Dear colleague,

The density of states you extract from the quasi-static capacitance of your top-gated monolayer MoS₂ rests on a potential that is uniform across the film. I follow that assumption to the step where it enters, drop it, and derive the first correction. For the model of your stack worked out below, the correction to the density of states runs from 2.57 % to 36.1 % over three capacitance readings.

CONVENTIONS

The gate lies at negative z, the dielectric ends at z = 0, and the film fills 0 < z < t. The film's contact is grounded and fixes the Fermi level. All capacitances are per area, and q is the positive elementary charge. Cᵢ is the capacitance of the dielectric alone, from the gate to the plane z = 0. A small gate step dVG puts a charge dσ per area on the gate, and the measured capacitance is C = dσ/dVG. The sweep is slow enough for every state to reach equilibrium, and nothing behind the film takes up charge. The film then holds the whole countercharge, −dσ.

By g I mean the number of states per volume and energy, averaged over energy with the weight −∂f/∂E, where f is the Fermi function. The product t·g is therefore the number of electrons per area gained per unit rise of the Fermi level relative to the film's levels.

WHERE THE ASSUMPTION ENTERS

Two statements lead to your formula, and each contains a potential.

The first concerns the dielectric. The voltage across it changes by dσ/Cᵢ, so the potential p₀ at the front face of the film obeys

dVG − dp₀ = dσ/Cᵢ, or dp₀/dVG = 1 − C/Cᵢ.   (1)

The second concerns the filling of states. If the electron levels move down by q dp, the film gains t g q dp electrons per area, hence

dσ = q² t g dp.   (2)

The potential in (1) belongs to the front face. The potential in (2) is the one the electrons feel, averaged over the place where they sit. A uniform potential makes the two equal. Setting dp = dp₀ and dividing (2) by dVG gives C = q² t g (1 − C/Cᵢ), so that

g₀ = C Cᵢ / [q² t (Cᵢ − C)].   (3)

I write g₀ for this value, because it is what the uniform-potential formula returns whether or not the potential is uniform. The assumption is thus the single replacement of p by p₀.

DROPPING IT

For one monolayer I take the following model. All states that are being filled share one normalised profile w(z) across the film, and the gate step changes their occupation but not their shape. The electrons respond to the mean electrostatic potential, and the layer has one permittivity ε. To first order in the potential change, each level then moves by −q dp, where dp is the average of dφ(z) with weight w(z).

Let W(z) be the fraction of the added charge that lies between the front face and depth z. Gauss's law, with no field change behind the film, gives the change of field at depth z:

dF(z) = (dσ/ε) [1 − W(z)].

The potential change at depth z is smaller than dp₀ by the integral of this field from 0 to z. Averaging that drop with weight w(z) gives a double integral. In it, the field at depth s counts for all electrons deeper than s, and their fraction is again 1 − W(s). Exchanging the order of integration therefore yields

dp = dp₀ − λ dσ/ε, with λ = ∫₀ᵗ [1 − W(s)]² ds.   (4)

The length λ carries everything the profile contributes. For charge spread evenly, W = s/t and λ = t/3.

Now divide (4) by dσ. Equation (2) gives dp/dσ = 1/(q² t g), and (1) gives dp₀/dσ = 1/C − 1/Cᵢ. The result is

1/(q² t g) = 1/C − 1/Cᵢ − λ/ε.   (5)

The finite thickness acts as one more capacitor in series, of size ε/λ. In terms of the uncorrected value,

g = g₀/(1 − η), with η = (λ/ε) · C Cᵢ/(Cᵢ − C).   (6)

Expanding for small η gives the first correction:

g ≈ g₀ (1 + η).   (7)

The sign is positive: the uniform-potential formula underestimates the density of states. The front face moves further than the electrons' mean potential, so the same added charge is credited to too wide an energy interval. What (7) leaves out of (6) is g₀ η²/(1 − η).

THE ENERGY AXIS MOVES TOO

Combining (1) and (4) gives the corrected energy scale,

dp/dVG = 1 − C/Cᵢ − λC/ε = (1 − C/Cᵢ)(1 − η).   (8)

With (6) this means g dp = g₀ dp₀. The number of states filled in a given gate step is unchanged, while the energy interval they occupy shrinks by the factor 1 − η. Correcting the height of the curve without its energy axis would therefore create states that the measured charge does not contain.

Both corrections fit into one replacement. Define

Cᵢ′ = 1/(1/Cᵢ + λ/ε).

Then g = C Cᵢ′/[q² t (Cᵢ′ − C)] and dp/dVG = 1 − C/Cᵢ′. Your two formulas keep their form, with Cᵢ′ in place of Cᵢ.

This also tells you when not to correct. As g grows without bound, (5) sends C to Cᵢ′, not to Cᵢ. If you take your insulator capacitance from such a limiting plateau, the series term λ/ε is already inside it, and adding it again would count it twice. If you calculate Cᵢ from the thickness and permittivity of the dielectric, the term is missing and has to be added.

DOES THE RESULT DEPEND ON THE RIGID PROFILE?

Take the opposite picture: a film in which g is the same at every depth and each depth responds to its own potential. Poisson's equation for the small step is then d²(dφ)/dz² = κ² dφ, with κ² = q² g/ε. With no field change at the back face, dφ is proportional to cosh[κ(t − z)]. Integrating the charge gives

dσ = ε κ tanh(κt) dp₀.

For small κt, the inverse reads dp₀/dσ = 1/(q² t g) + t/(3ε) plus terms that vanish with κt. This is (5) with λ = t/3. The two pictures agree on the first correction because, to leading order, the locally responding film also fills evenly.

The profile itself can be bounded. If w is symmetric about the middle of the layer, then W(t − z) = 1 − W(z), and (4) becomes

λ = t/2 − ∫₀ᵗ W(1 − W) dz.

Since W(1 − W) lies between 0 and 1/4, λ lies between t/4 and t/2. The upper end is a sheet of charge at mid-layer, and the lower end is charge split equally between the two faces. A profile proportional to sin²(πz/t) gives λ/t = 1/3 + 5/(8π²) = 0.397, inside these bounds.

HOW LARGE IT IS IN YOUR STACK

The compiled lattice constant c of 2H-MoS₂ is 12.294 Å (arXiv:1605.07067). The 2H cell holds two layers, so I assign one layer the thickness t = c/2 = 6.15 Å. For ε I use the compiled static dielectric constant along c, 6.28 (Pike, 2018). Giving these bulk values to a single layer is an assumption of the model, and so is the even profile, λ = t/3 = 2.05 Å. The film's series capacitance is then ε/λ = 0.271 F/m².

For the top gate I assume a dielectric 5 nm thick with relative permittivity 10. This gives Cᵢ = 0.0177 F/m² and Cᵢ′ = 0.0166 F/m². The correction is equivalent to making the dielectric 0.326 nm thicker.

Here are three made-up readings of C, with densities in eV⁻¹ cm⁻³. The last entry in each case is the closed form (6).

C = 0.005 F/m²
   uncorrected g₀: 7.07 × 10¹⁹
   first correction η: 0.0257
   g₀(1 + η): 7.26 × 10¹⁹
   g₀/(1 − η): 7.26 × 10¹⁹

C = 0.010 F/m²
   uncorrected g₀: 2.33 × 10²⁰
   first correction η: 0.0847
   g₀(1 + η): 2.53 × 10²⁰
   g₀/(1 − η): 2.55 × 10²⁰

C = 0.015 F/m²
   uncorrected g₀: 9.96 × 10²⁰
   first correction η: 0.361
   g₀(1 + η): 1.36 × 10²¹
   g₀/(1 − η): 1.56 × 10²¹

The growth of η follows from (6): the factor C Cᵢ/(Cᵢ − C) rises with C and diverges as C approaches Cᵢ. At the highest reading, the terms beyond the first correction add another 20.5 % of g₀, so use (6) there instead of (7). Over all symmetric profiles, η at that reading lies between 0.271 and 0.542.

The first correction (7) falls increasingly short of the closed form (6) as C rises, as the plot of g/g₀ against C shows for the even profile, λ = t/3, and the assumed dielectric, 5 nm thick with relative permittivity 10. At low C the two curves nearly coincide and stay close to the uncorrected value. At the highest reading, marked by the vertical line, the gap between them is the 20.5 % of g₀ found above.

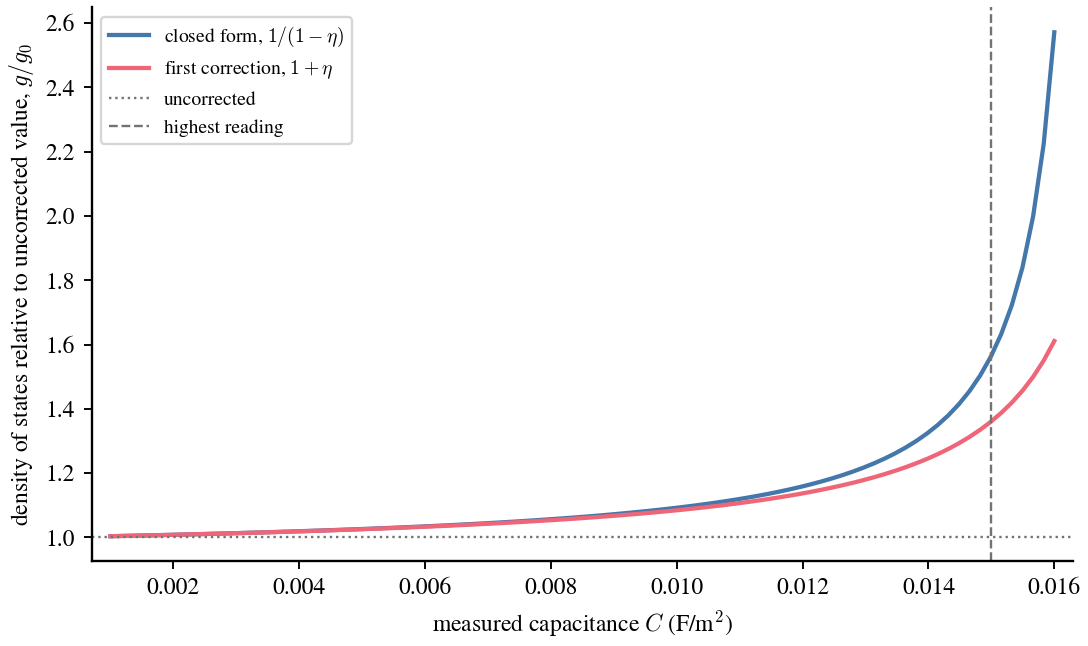

The energy axis shows the same effect. Take a gate step of 10 mV at the highest reading, with C constant over the step. The front face moves by 1.53 mV, but the mean potential felt by the electrons moves by 0.977 mV. Either axis, paired with its own density of states, returns the same 9.36 × 10¹⁰ electrons per cm².

You can turn this into a threshold for your data. Requiring η to stay below a tolerance τ and solving (6) for C gives

C < 1/[1/Cᵢ + λ/(τε)].

For τ = 0.1 and the stack above, the limit is C = 0.0107 F/m². Below it, the uniform-potential formula needs a first correction smaller than τ. Above it, replace Cᵢ by Cᵢ′ in both the density of states and the energy scale, provided your Cᵢ describes the dielectric alone.